Threshold gain and frequency of a three-stage ring

Model

I take three identical common-source stages in a closed loop as a model of a GaAs HEMT ring. Let v₀, v₁, v₂ be the small deviations of the drain voltages from a dc operating point shared by all stages. Each transistor draws a current gₘvₙ₋₁ from node n, with gₘ > 0 and the index counted modulo 3. Each node has a resistance R to ac ground (load and output resistance in parallel) and a capacitance C to ac ground (including the next gate). My premises are that the stages are linear, that gₘ acts without delay, and that no other element connects the nodes.

Kirchhoff's current law at node n gives

C dvₙ/dt = −vₙ/R − gₘvₙ₋₁.

I define the dc gain magnitude A₀ = gₘR, the pole ωₚ = 1/(RC) and the scaled time τ = ωₚt. Then

dvₙ/dτ = −vₙ − A₀vₙ₋₁.   (1)

For a time dependence exp(st), with s = σ + iω, one stage has the transfer function H(s) = −A₀/(1 + s/ωₚ). By threshold I mean the smallest A₀ at which a natural frequency s reaches σ = 0.

Three nodes in closed form

With x = s/ωₚ, the determinant of the three equations (1) vanishes when

(x + 1)³ + A₀³ = (x + 1 + A₀)[x² + (2 − A₀)x + 1 − A₀ + A₀²] = 0.

The roots are

x = −1 − A₀  and  x = −1 + A₀/2 ± i(√3/2)A₀.   (2)

The real root belongs to the mode with all three voltages equal, and it is negative for every positive A₀. The complex pair decays for A₀ < 2 and grows for A₀ > 2. At A₀ = 2 the polynomial becomes (x + 3)(x² + 3), so the threshold is

A₀ = 2,  ω = √3 ωₚ.   (3)

To follow the start-up, I put a voltage V on node 0 at τ = 0 and leave the other two at zero. This excites the three modes with equal weight:

vₙ(τ) = (V/3){exp[−(1 + A₀)τ] + 2 exp[(A₀/2 − 1)τ] cos(√3A₀τ/2 + 2πn/3)}.   (4)

Expression (4) satisfies (1) and the initial values. At threshold its first term dies out, leaving three sinusoids of amplitude 2V/3, spaced in phase by 2π/3. That spacing is the inversion, π, less the lag of the pole, arctan √3 = π/3. At the same frequency the pole divides the gain by |1 + i√3| = 2, so each stage has a gain of magnitude one.

Numbers

I assume R = 250 Ω and C = 110 fF, so all the values below belong to this model. The time constant is RC = 27.5 ps, and the pole lies at ωₚ/2π = 5.79 GHz. By (3), threshold requires gₘ = 2/R = 8 mS, and the frequency there is 10.0 GHz.

Next I assume one transconductance on each side of threshold and evaluate the complex pair in (2).

For gₘ = 6 mS, the gain is A₀ = 1.5. The ring rings down at 7.52 GHz, with σ = −9.09 ns⁻¹.

For gₘ = 10 mS, the gain is A₀ = 2.5. The oscillation grows at 12.5 GHz, with σ = 9.09 ns⁻¹, so its envelope rises by a factor e in 110 ps.

The frequency moves with the gain because (2) gives ω = (√3/2)A₀ωₚ = (√3/2)gₘ/C, in which R has cancelled. The growing mode in this example is therefore 1.25 times as high in frequency as √3 ωₚ. Since (1) is linear, these are small-signal frequencies, and the amplitude stays proportional to V.

The peaks of v₀ crowd closer together as the gain rises, as the plot of (4) against time shows for R = 250 Ω and C = 110 fF. The oscillation dies away for gₘ = 6 mS (A₀ = 1.5), settles to the amplitude 2V/3 at the threshold gₘ = 8 mS (A₀ = 2), and grows for gₘ = 10 mS (A₀ = 2.5).

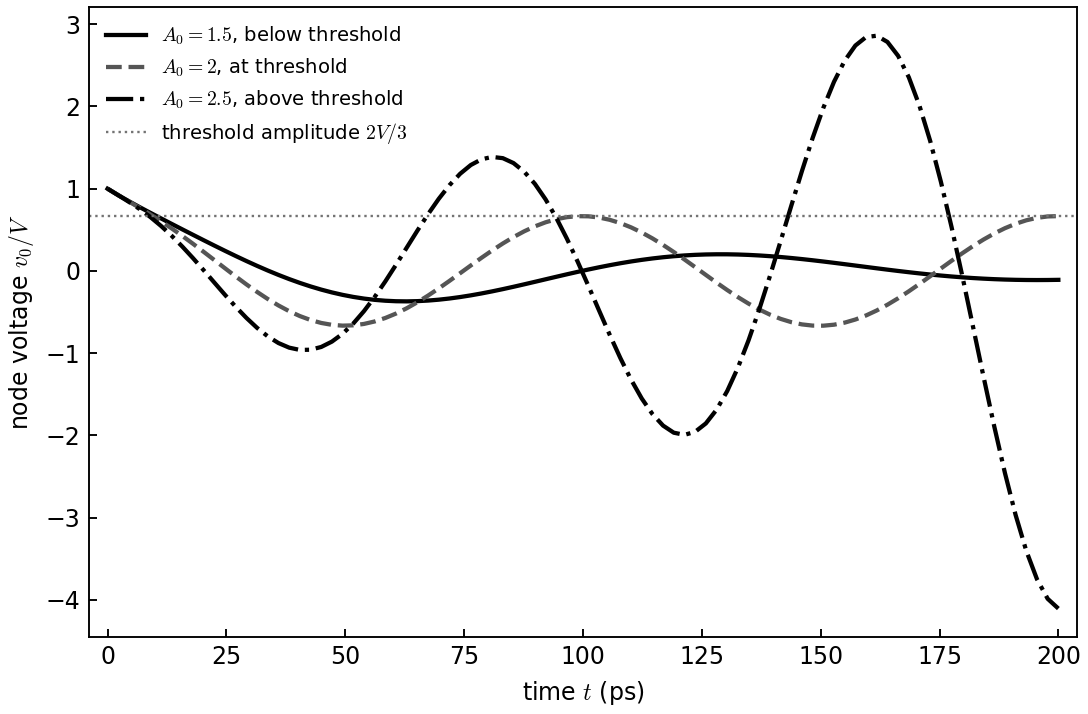

Comparison with N stages

Equation (1) holds for a ring of N stages if I count n modulo N. The N patterns vₙ ∝ exp(2πikn/N), with k = 0, …, N − 1, form a complete basis. Substituting one of them gives

xₖ = −1 − A₀ exp(−2πik/N) = −1 + A₀ exp(iφₖ),  φₖ = π − 2πk/N.

The roots thus lie on a circle of radius A₀ about −1. As A₀ rises, the first to reach the imaginary axis are those with the smallest |φₖ|.

For odd N these have k = (N ∓ 1)/2 and φₖ = ±π/N, so that

σ = ωₚ[A₀ cos(π/N) − 1],  ω = ±ωₚA₀ sin(π/N).

For odd N ≥ 3 the cosine is positive, and setting σ = 0 gives the general threshold, with ω taken positive:

A₀ = sec(π/N),  ω = ωₚ tan(π/N).   (5)

At N = 3 the angles φₖ are π and ±π/3, which reproduces the roots (2), and (5) reduces to (3). With the same R and C, equation (5) gives:

N    A₀    ω/ωₚ    gₘ (mS)    frequency (GHz)
3    2    1.73    8    10.0
5    1.24    0.727    4.94    4.20
7    1.11    0.482    4.44    2.79

A longer ring needs less gain per stage and starts at a lower frequency. As N grows without bound, A₀ tends to 1 and Nω/ωₚ tends to π.

For N = 1 the single root is −1 − A₀, which has no threshold. For even N the angle φₖ = 0 occurs, so a real root crosses zero at A₀ = 1, before any complex pair, and the first instability is a growth without oscillation. Three nodes are therefore the smallest ring of this kind that has a threshold of oscillation.